# Reading mobility, carrier temperature and mass from a graded ZnO layer

Electrons of charge $-q$ ($q>0$) move in n-type ZnO whose doping varies along $x$. From current and phase data you will infer the mobility $\mu$, the diffusion coefficient $D$, the carrier temperature $T$, the momentum relaxation time $\tau_m$ and the effective mass $m^*$. Cover the text below each **Predict** prompt until you have an answer.

## The data

The values are made for this exercise and rounded as data are. At one plane the electron density is $n$ = 10¹⁶ cm⁻³, and it rises with $x$ as $dn/dx=n/L$ with $L$ = 500 nm. Both $n$ and $L$ stay the same at every bias. The steady current density $J$ along $x$ is listed against the local field $E$.

| $E$ (V/cm) | $J$ (A/cm²) |
|---|---|
| −800 | −66 |
| −400 | 27 |
| 0 | 126 |
| 400 | 219 |
| 800 | 318 |

In a second run the current along $x$ is set to zero. A small uniform field $E_0\cos\omega t$ acts along $y$, perpendicular to the gradient, at frequency $\omega/2\pi$ = 2 × 10¹² s⁻¹. The current along $y$ lags the field by $\varphi$ = 0.25 rad.

The standard errors are independent:

- each $J$: $s_J$ = 2 A/cm²
- density scale: 3 %
- length $L$: 2 %
- phase: $s_\varphi$ = 0.01 rad

## Step 1: Take the momentum moment

The premises are a parabolic isotropic band, nondegenerate electrons, isotropic pressure $nkT$ with uniform $T$, no magnetic field, and collisions that remove momentum at the rate $1/\tau_m$, with the same $\tau_m$ in all runs. With $f$ normalised so that $\int f\,d^3v=n$, the Boltzmann equation is

$$\frac{\partial f}{\partial t}+\mathbf v\cdot\nabla f-\frac{q}{m^*}\mathbf E\cdot\nabla_v f=C[f].$$

**Predict:** multiply by $v_i$ and integrate over velocity. What sign does the field term take?

Integration by parts turns it into $+qnE_i/m^*$. The mean of $v_iv_j$ is $u_iu_j+(kT/m^*)\delta_{ij}$, where $\mathbf u$ is the mean velocity. Hence

$$\frac{\partial(nu_i)}{\partial t}+\sum_j\frac{\partial(nu_iu_j)}{\partial x_j}+\frac{kT}{m^*}\frac{\partial n}{\partial x_i}+\frac{qnE_i}{m^*}=-\frac{nu_i}{\tau_m}.$$

Multiply by $-q\tau_m$ and use $J_i=-qnu_i$:

$$\tau_m\frac{\partial J_i}{\partial t}+J_i=qn\mu E_i+qD\frac{\partial n}{\partial x_i}+q\tau_m\sum_j\frac{\partial(nu_iu_j)}{\partial x_j},$$

$$\mu=\frac{q\tau_m}{m^*},\qquad D=\frac{\mu kT}{q}.$$

**Predict:** in a steady state that varies along $x$ alone, how does the last term compare with diffusion?

Continuity makes $nu$ constant, so $\partial_x(nu^2)=-u^2\,\partial_xn$. The last term is therefore $-m^*u^2/kT$ times the diffusion term. For $m^*u^2\ll kT$ the steady current is the drift-diffusion current

$$J=qn\mu E+qD\frac{dn}{dx}.$$

For slow variation at frequency $\omega$, the time derivative can also be dropped when $\omega\tau_m\ll1$.

## Step 2: Read the straight line

**Predict:** which parameter does the slope give, and which the intercept?

Write $J=bE+c$. Then $b=qn\mu$ and $c=qDn/L$. The fields sum to zero, so least squares for the $N=5$ readings gives

$$b=\frac{\sum E_iJ_i}{\sum E_i^2},\qquad c=\frac1N\sum J_i.$$

The results are $b$ = 0.240 A/(V cm) and $c$ = 125 A/cm². Every residual is smaller than $s_J$. It follows that

- $\mu=b/(qn)$ = 150 cm²/(V s)
- $D=cL/(qn)$ = 3.89 cm²/s

**Predict:** if the density scale were wrong, would the temperature be wrong too?

The ratio $D/\mu=kT/q$ gives

$$T=\frac{q}{k}\,\frac{cL}{b},$$

from which $n$ has cancelled. The carrier temperature is $T$ = 302 K.

The plot below shows the readings, the fitted line and its drift part $bE$ against the field, with $n$ = 10¹⁶ cm⁻³ and $L$ = 500 nm held fixed. The two lines are parallel, and the constant gap between them is the diffusion current $c$. The fitted current vanishes at $E=-c/b$ = −520 V/cm, where drift cancels diffusion; the size of this field, multiplied by $L$, is $kT/q$.

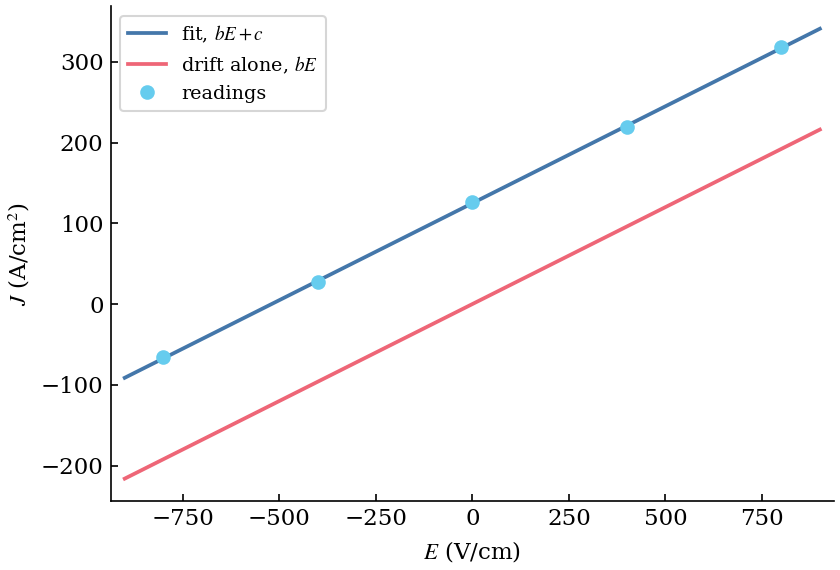

## Step 3: Use the delay

The steady line fixes the ratio $\tau_m/m^*$ through $\mu$, but neither quantity separately. The transverse run supplies the missing information. Nothing varies along $y$ and $u_x=0$, so the density stays fixed and both the diffusion term and the velocity-product term vanish from the $y$ equation:

$$\tau_m\frac{dJ_y}{dt}+J_y=qn\mu E_0\cos\omega t.$$

**Predict:** what are the amplitude and lag after the initial transient has decayed?

Substitution confirms

$$J_y=qn\mu E_0\cos\varphi\,\cos(\omega t-\varphi),\qquad\tan\varphi=\omega\tau_m.$$

Therefore $\tau_m=\tan\varphi/\omega$ = 2.03 × 10⁻¹⁴ s, and

$$m^*=\frac{q\tau_m}{\mu}=\frac{q^2n\tan\varphi}{\omega b}$$

gives $m^*$ = 0.239 $m_e$. Dropping the time derivative here would predict no lag and an amplitude too large by the factor $1/\cos\varphi$ = 1.032.

## Step 4: Carry the errors through

Let $r_z=s_z/|z|$ be the relative standard error of $z$. Propagation is to first order in the errors. The fit formulas are linear in the readings, so

$$s_b=\frac{s_J}{\sqrt{\sum E_i^2}},\qquad s_c=\frac{s_J}{\sqrt N}.$$

The covariance of $b$ and $c$ is proportional to $\sum E_i$ and vanishes. Products and quotients then give

$$r_\mu^2=r_b^2+r_n^2,\quad r_D^2=r_c^2+r_L^2+r_n^2,\quad r_T^2=r_b^2+r_c^2+r_L^2.$$

**Predict:** does a given phase error matter more at a small lag or at a lag near $\pi/4$?

Differentiating $\ln\tan\varphi$ gives

$$r_\tau=\frac{2s_\varphi}{\sin2\varphi},$$

which is smallest at $\varphi=\pi/4$ and grows as the lag tends to zero. For the mass,

$$r_m^2=r_\tau^2+r_b^2+r_n^2.$$

| Parameter | Value | Standard error |
|---|---|---|
| $\mu$ (cm²/(V s)) | 150 | 4.6 |
| $D$ (cm²/s) | 3.89 | 0.14 |
| $T$ (K) | 302 | 6.7 |
| $\tau_m$ (s) | 2.03 × 10⁻¹⁴ | 8.5 × 10⁻¹⁶ |
| $m^*$ ($m_e$) | 0.239 | 0.012 |

The largest contribution to the error of $T$ comes from $L$; for $m^*$ it comes from the phase. The compiled ZnO electron mass, 0.24 $m_e$ (Karazhanov 2005, low temperature), lies within one standard error of the inferred mass. The other parameters describe the made-up sample.

## Step 5: Test the premises with your answers

**Predict:** at which listed bias is the neglected velocity-product term most likely to matter?

At fixed $n$, $|u|=|J|/(qn)$ is largest at $E$ = 800 V/cm. Let $J_d$ be the fitted drift-diffusion current there, and let $y=J/J_d$ for the current with the extra term restored. The steady moment equation becomes

$$y=1-\kappa y^2,\qquad\kappa=\frac{\tau_mJ_d}{qnL},\qquad y=\frac{\sqrt{1+4\kappa}-1}{2\kappa}.$$

The relative change $1-y$ is 8.0 × 10⁻⁵, which is smaller than the relative reading error $s_J/J_d$ = 0.0063.

For nondegenerate electrons with twofold spin in one band minimum, the occupation at the band edge is $n/N_c$, where

$$N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

The inferred parameters give $n/N_c$ = 0.0034. This is below one hundredth, consistent with the nondegenerate premise.